Two electrons share two sites with energies $\mp D$, coupled by hopping $t$; a charge difference $q$ costs the mean-field energy $Kq^2/2$. In this model, one diagonalization starting from neutral atoms ($q=0$) offers two estimates of the self-consistent energy $E_{sc}$: the Harris–Foulkes energy $E$, which lies below it, and the Kohn–Sham energy of the output density, $E_{KS}[n_{out}]$, which lies above. Panel (c) divides the second error by the first.

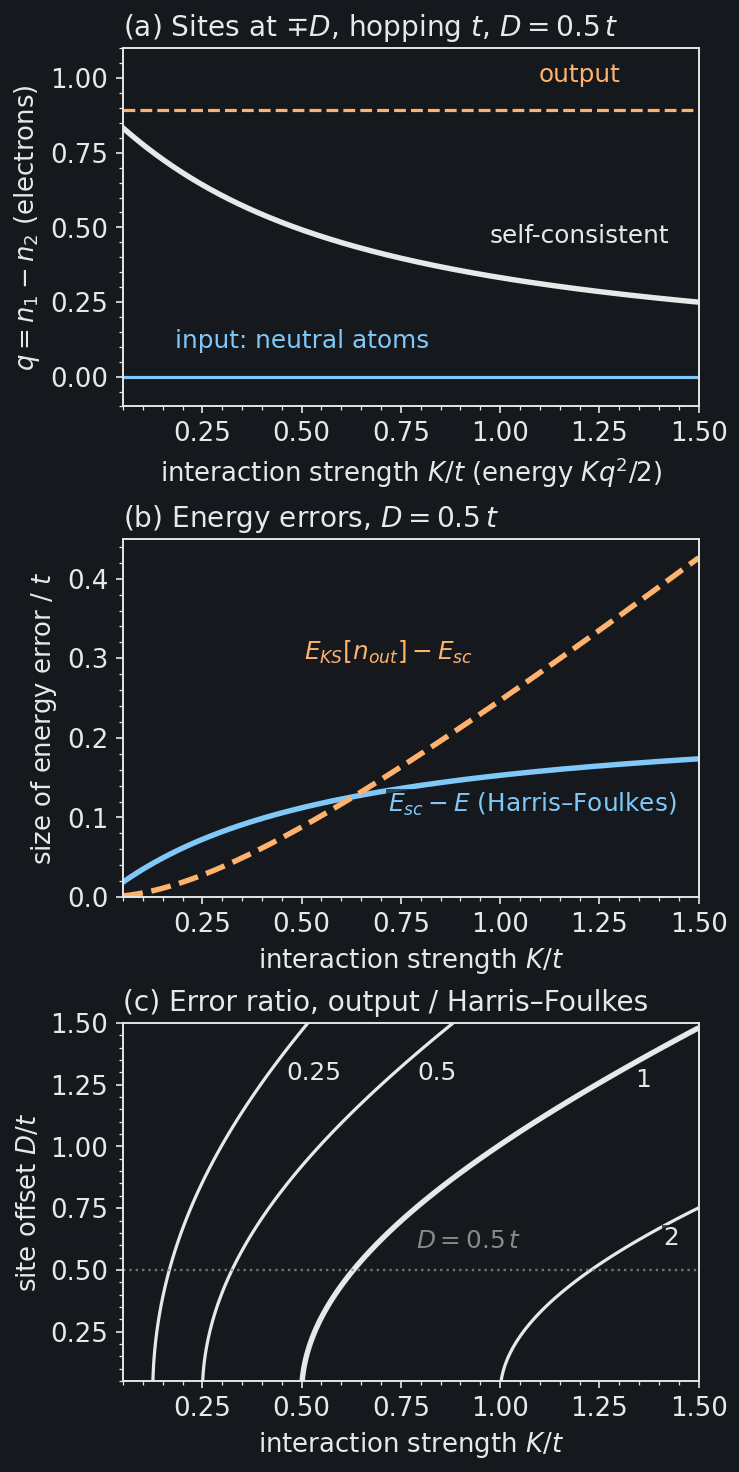

**Hold $K/t$ at 0.75 and raise $D/t$ from 0.25 to 1.25. Which estimate lies closer to $E_{sc}$?**

A. Harris–Foulkes throughout, because its error is quadratic in the density error.

B. The output energy throughout, because it is variational.

C. Harris–Foulkes first, then the output energy, because the charge responds less readily as $D$ grows.

D. The output energy first, then Harris–Foulkes, because the output charge grows with $D$.

**Answer: C.** Follow the vertical at $K/t=0.75$ upward in (c): it crosses the heavy contour, where the two errors are equal, from the side of larger ratios to that of smaller ones.

For weak offsets the ratio is $K\,dq/dD$, the factor by which one cycle multiplies the size of the charge error. With $dq/dD=2/t$ it becomes $2K/t$, as the feet of the contours confirm. Without interaction, $dq/dD=2t^2/(t^2+D^2)^{3/2}$, which falls as the offset widens the level gap. The contours therefore lean to the right: more interaction is needed to keep the same ratio.

**Why the others fail**

- **A:** Both errors are quadratic, each in the error of its own density. The order alone can't rank them.
- **B:** Variational means an upper bound, not a close one. In (b), at $K/t=0.75$, the dashed curve is already the higher.
- **D:** The output charge does grow, but so does the self-consistent charge that the neutral input misses. The ranking depends on the ratio of the errors, and that falls.